Hi Naledi,

Set the regrowth speed to 1.4 m/s. That is the slowest front for which the solid keeps half the solute fraction of the liquid it touches, which was your criterion. The number comes from following a single atomic layer from the moment it freezes, in a simple exchange model with rough parameters for antimony in laser-melted silicon.

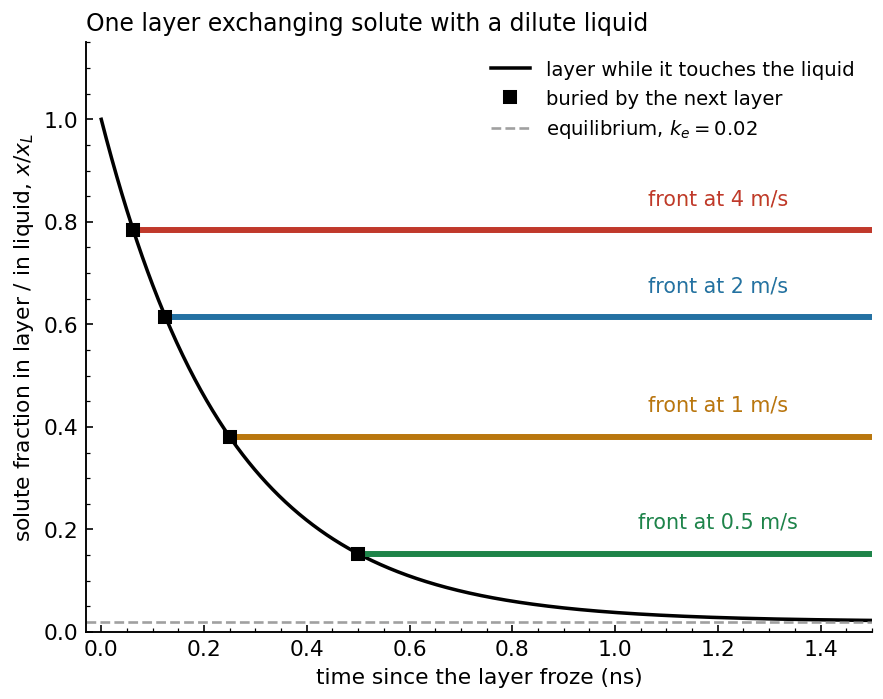

The layer starts at the top left with the composition of the liquid, because it froze before anything could be sorted. From then on it swaps atoms with the liquid above it and slides down the black curve towards the dashed line. The front speed has no influence on this descent. It only decides when the next layer arrives and ends the exchange. At that moment, a black square, our layer leaves the curve and keeps its composition along a flat coloured line.

Each square also tells you how thick a layer is: multiply its time by the speed on its line. The orange one gives 0.25 ns × 1 m/s = 0.25 nm, and the other three agree. So any point on the black curve can be turned into a front speed, including speeds that have no line of their own.

For yours, go across from 0.5 on the vertical axis to the black curve, between the blue and orange squares, and drop to the time axis. That is the longest our layer may stay exposed. Divide 0.25 nm by it and you should land within about 0.1 m/s of my value.

The figure gives every layer the same exposure time. If burial is irregular, the mean composition changes even when the mean exposure does not, and the bend of the curve tells you which way. Suppose half the layers are buried instantly and the other half wait until the green square. The average wait is then 0.25 ns, the same as for the orange square. The average composition lies halfway along a straight line from the start of the curve to the green square, at about 0.58. Compare that with the height of the orange square: the layers buried early keep more extra solute than the late ones lose.

Fully random burial is less extreme than this, but it works in the same direction. The retained fraction becomes

$$k=\frac{k_e+v/v_D}{1+v/v_D},$$

where $k$ is the solute fraction in the solid divided by that in the liquid at the front, $k_e=0.02$ is its equilibrium value, $v$ is the front speed and $v_D=1$ m/s is the exchange speed. At 1.4 m/s this gives 0.59, and the threshold of 0.5 moves down to 0.96 m/s. So 1.4 m/s meets your criterion under either burial rule, whereas 1 m/s meets it only if burial is random.

The input to pin down is $v_D$. If exchange is faster, the black curve is squeezed towards the left and the required speed rises in proportion: with $v_D=1.5$ m/s you would need 2.1 m/s. If you have a better value for your material, multiply it by 1.4 and use that.

One point for the dose budget: 0.5 here is relative to the liquid right at the front. It does not mean that half the dopant is lost. Rejected solute enriches that liquid, and once the pile-up is steady, the solid freezes with the composition of the liquid far ahead.

Best,
Tomasz